## Quasiparticle correction of both barriers and the gap sum rule

A metal–semiconductor contact has two Schottky barriers, one for electrons and one for holes. With flat bands and electron energies counted upwards they are

$$\phi_n=E_c-E_F,\qquad \phi_p=E_F-E_v ,$$

where $E_F$ is the Fermi level of the metal and $E_c$, $E_v$ are the conduction and valence edges of the semiconductor. A Kohn–Sham (KS) calculation gives one set of these three levels, and the quasiparticle energies give another. This section derives how the barriers change from one set to the other, and then verifies the result in a three-site model that is solved in closed form.

### The general statement

Let $U_m$ and $U_s$ be the mean electrostatic potential energies of an electron inside the metal and inside the semiconductor, and let $S=U_s-U_m$ be the potential line-up. Measured from the mean potential of its own material, each KS level is a bulk quantity $e_F$, $e_v$ or $e_c$. On a common scale

$$E_F^{KS}=U_m+e_F,\qquad E_v^{KS}=U_s+e_v,\qquad E_c^{KS}=U_s+e_c ,$$

so that

$$\phi_p^{KS}=e_F-e_v-S,\qquad \phi_n^{KS}=e_c-e_F+S .$$

Define the self-energy shifts $D_F$, $D_v$, $D_c$ as quasiparticle level minus KS level, with both levels measured from the same mean potential. At fixed line-up $S$, the replacement $e_i\to e_i+D_i$ gives

$$\phi_p=\phi_p^{KS}+D_F-D_v,\qquad \phi_n=\phi_n^{KS}+D_c-D_F. $$

The Fermi-level shift raises one barrier and lowers the other by the same amount. Addition removes it:

$$\boxed{\;\phi_n+\phi_p=E_g^{KS}+D_c-D_v=E_g\;}$$

with $E_g^{KS}=e_c-e_v$. This is the gap sum rule. Subtraction keeps the Fermi-level shift, with a factor of two:

$$\phi_p-\phi_n=\phi_p^{KS}-\phi_n^{KS}+2D_F-D_v-D_c .$$

The sum therefore tests the difference $D_c-D_v$ of the edge shifts, and $D_F$ enters the difference of the barriers.

### A three-site contact

The model has two semiconductor sites, 1 and 2, and one metal site $m$. The electrons are spinless. The Hamiltonian is

$$H=u_m n_m+u(n_1+n_2)-t\,(c_1^\dagger c_2+c_2^\dagger c_1)+V n_1n_2,\qquad t>0,\;V>0 .$$

The site energies $u_m$ and $u$ contain the external potential on either side of the interface. No hopping and no interaction connects the metal site to the dimer.

**Metal.** The empty metal site has energy 0 and the filled one has energy $u_m$. Adding an electron to the empty site and removing one from the filled site involve the same energy, so the site has no gap, and its Fermi level is $E_F=u_m$. A reservoir at this chemical potential holds the site at a fractional occupation, a mixture of the filled and the empty state.

**Semiconductor.** The dimer energies for 0, 1 and 2 electrons are

$$E(0)=0,\qquad E(1)=u-t,\qquad E(2)=2u+V .$$

The one-electron ground state is the bonding state $(1,1)/\sqrt2$. With one electron as the neutral filling, the edges are removal and addition energies:

$$E_v=E(1)-E(0)=u-t,\qquad E_c=E(2)-E(1)=u+V+t .$$

The quasiparticle gap is $E_g=2t+V$, and the barriers are

$$\phi_p=u_m-u+t,\qquad \phi_n=u+V+t-u_m .$$

These are excitation energies of the whole contact. The first is the cost of moving an electron from the dimer to the empty metal site, and the second is the cost of moving one from the filled metal site to the dimer. The one-electron filling of the dimer is stable when both are positive.

### Kohn–Sham levels and self-energy shifts

In the bonding state each dimer site has density 1/2. The Hartree potential on each site is therefore $V/2$. A local functional gives equal exchange–correlation potentials $w$ on sites of equal density, so the KS matrix of the dimer is

$$h^{KS}=\begin{pmatrix}u+V/2+w&-t\\-t&u+V/2+w\end{pmatrix}.$$

Its levels are $E_{v,c}^{KS}=u+V/2+w\mp t$, and its gap is $E_g^{KS}=2t$. The lower KS orbital is again $(1,1)/\sqrt2$. The KS density thus equals the interacting density, the Hartree potential is the same in both descriptions, and the line-up is fixed as the general statement requires.

The self-energy beyond Hartree follows from the one-particle density matrix $\rho$, all of whose elements are 1/2. The Fock term is $\Sigma_{12}=\Sigma_{21}=-V\rho_{12}=-V/2$, and the diagonal elements vanish because a spinless electron has no on-site partner. Hence

$$\Sigma-w=\begin{pmatrix}-w&-V/2\\-V/2&-w\end{pmatrix}.$$

This matrix has the same eigenvectors as $h^{KS}$, so its expectation values are the full level shifts:

$$D_v=-\frac V2-w,\qquad D_c=\frac V2-w .$$

Adding them to the KS levels gives $u-t$ and $u+V+t$, which are the removal and addition energies found from the total energies. The Fock self-energy is exact for this dimer. Removal from the bonding orbital leads to the empty dimer with amplitude 1, and addition to the antibonding orbital leads to the full dimer with amplitude 1, so each orbital has a single pole of full weight and the self-energy does not depend on frequency.

On the metal site there is no interaction, and the self-energy is zero. Let the approximate functional nevertheless produce a potential $w_m$ there at the given fractional occupation. The KS Fermi level is then $u_m+w_m$, and

$$D_F=-w_m .$$

### Comparison with the general statement

The KS barriers of the model are

$$\phi_p^{KS}=u_m+w_m-u-\frac V2-w+t,\qquad \phi_n^{KS}=u+\frac V2+w+t-u_m-w_m .$$

Inserting the three shifts gives

$$\phi_p^{KS}+D_F-D_v=u_m-u+t,\qquad \phi_n^{KS}+D_c-D_F=u+V+t-u_m ,$$

in agreement with the excitation energies of $H$. The sum is

$$\phi_n+\phi_p=2t+V=E_g^{KS}+(D_c-D_v),\qquad D_c-D_v=V .$$

The functional's potentials $w$ and $w_m$ have both dropped out. The potential $w$ moves the two edges together and cancels in $D_c-D_v$. The potential $w_m$ moves the Fermi level and cancels between the barriers.

### Numbers for a NiGe/Ge-like contact

The metal site now stands for the germanide and the dimer for germanium. The gap of Ge is 0.66 eV at 300 K (compiled value, Wing 2021). The other inputs are assumed parameters of the model:

- a nearly closed KS gap $2t$ of 0.06 eV;
- a semiconductor potential $w$ of −0.25 eV;
- a metal potential $w_m$ of −0.03 eV;
- a metal site energy $u_m$ of 0.07 eV, with energies counted from $u$.

The barriers below are therefore results of the model and not of the real interface.

Matching the quasiparticle gap to the compiled value fixes $V=E_g-2t$ at 0.60 eV. The shifts are

- $D_v$ = -0.05 eV,
- $D_c$ = 0.55 eV,
- $D_F$ = 0.03 eV.

| | KS (eV) | self-energy change (eV) | quasiparticle (eV) |
|---|---|---|---|
| $\phi_p$ | 0.02 | 0.08 | 0.10 |
| $\phi_n$ | 0.04 | 0.52 | 0.56 |
| sum | 0.06 | 0.60 | 0.66 |

The value of the last sum was put in through $V$. What the table verifies is that the separately corrected barriers add up to it. Diagonalising $H$ provides a second route to each barrier. With one electron in the contact, in the basis $m,1,2$, and with two electrons, in the basis $m1,m2,12$, the matrices are

$$H_1=\begin{pmatrix}u_m&0&0\\0&u&-t\\0&-t&u\end{pmatrix},\qquad
H_2=\begin{pmatrix}u_m+u&-t&0\\-t&u_m+u&0\\0&0&2u+V\end{pmatrix}.$$

For the present parameters the highest minus the lowest eigenvalue of $H_1$ is 0.10 eV, which is $\phi_p$. The same difference for $H_2$ is 0.56 eV, which is $\phi_n$.

### Varying the Fermi-level shift

To see the sum rule hold for different $D_F$, keep all KS levels fixed and change $w_m$. The metal site energy must then follow as $u_m=E_F^{KS}+D_F$. Each row of the next table is a different contact with the same KS barriers; the values of $D_F$ in the first and last rows are assumed.

| $D_F$ (eV) | $u_m$ (eV) | $\phi_p$ (eV) | $\phi_n$ (eV) | $\phi_n+\phi_p$ (eV) |
|---|---|---|---|---|
| −0.05 | -0.01 | 0.02 | 0.64 | 0.66 |
| 0.03 | 0.07 | 0.10 | 0.56 | 0.66 |
| 0.12 | 0.16 | 0.19 | 0.47 | 0.66 |

A correction that shifts the semiconductor edges and leaves the Fermi level at its KS value sets $D_F=0$. For the contact in the middle row it would give $\phi_p$ = 0.07 eV and $\phi_n$ = 0.59 eV. Their sum is still the gap, although each barrier is wrong by $|D_F|$. Agreement with the gap sum rule is thus necessary for a correct pair of barriers, but not sufficient.

The same holds for an error in the line-up. If the semiconductor potential is raised by $\delta$ relative to the metal, $\phi_p$ falls by $\delta$, $\phi_n$ rises by $\delta$, and the sum stays the same.

The variation of $D_F$ at fixed KS levels is plotted from $D_v$ = -0.05 eV to $D_c$ = 0.55 eV, with the KS barriers held at $\phi_p^{KS}$ = 0.02 eV and $\phi_n^{KS}$ = 0.04 eV. The hole barrier rises and the electron barrier falls with equal and opposite slopes, while their sum stays at the gap of 0.66 eV.

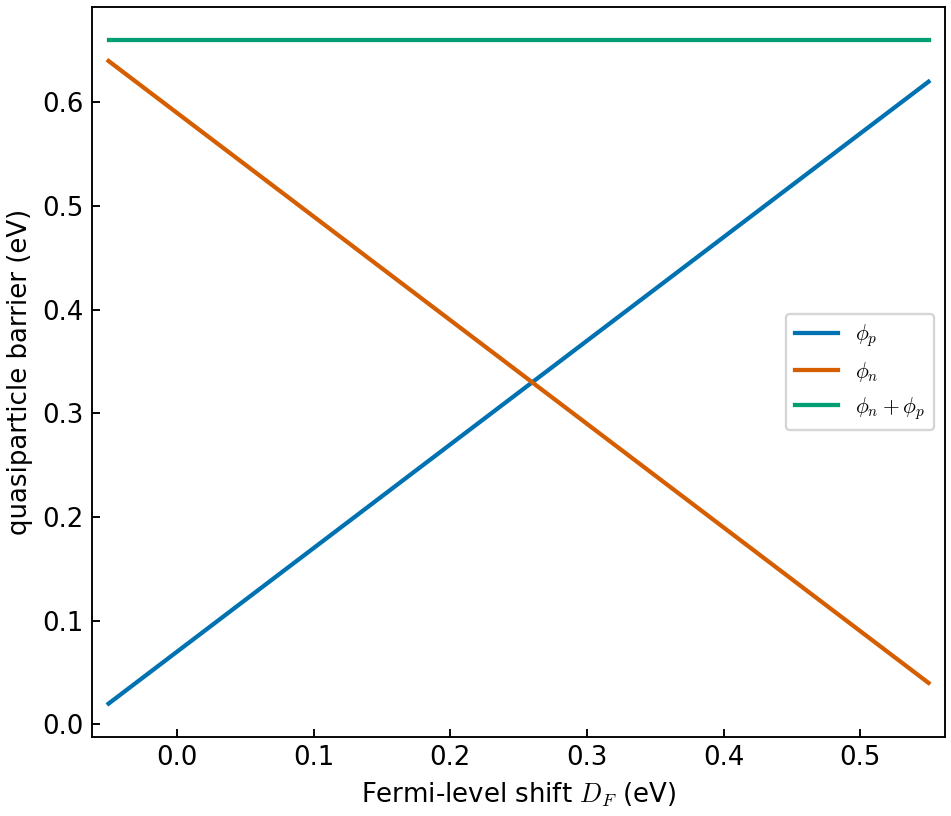

### The nearly closed KS gap

When the KS Fermi level lies inside the KS gap, both KS barriers are non-negative and add up to $2t$. Neither can then exceed $2t$, here 0.06 eV. Both quasiparticle barriers of the first numerical table exceed this bound, so no position of the Fermi level within the KS gap reproduces either of them. The self-energy supplies the fraction

$$\frac{D_c-D_v}{E_g}=\frac{V}{2t+V}$$

of the barrier sum, which is 91 percent for these parameters.

In the limit $t\to0^+$, with the KS Fermi level kept inside the gap, both KS barriers go to zero. What remains is

$$\phi_p\to D_F-D_v,\qquad \phi_n\to D_c-D_F,\qquad \phi_n+\phi_p\to V .$$

In this limit the barriers consist entirely of self-energy shifts. The difference of the edge shifts fixes their sum, and the position of $D_F$ between $D_v$ and $D_c$ fixes how that sum is divided between electrons and holes.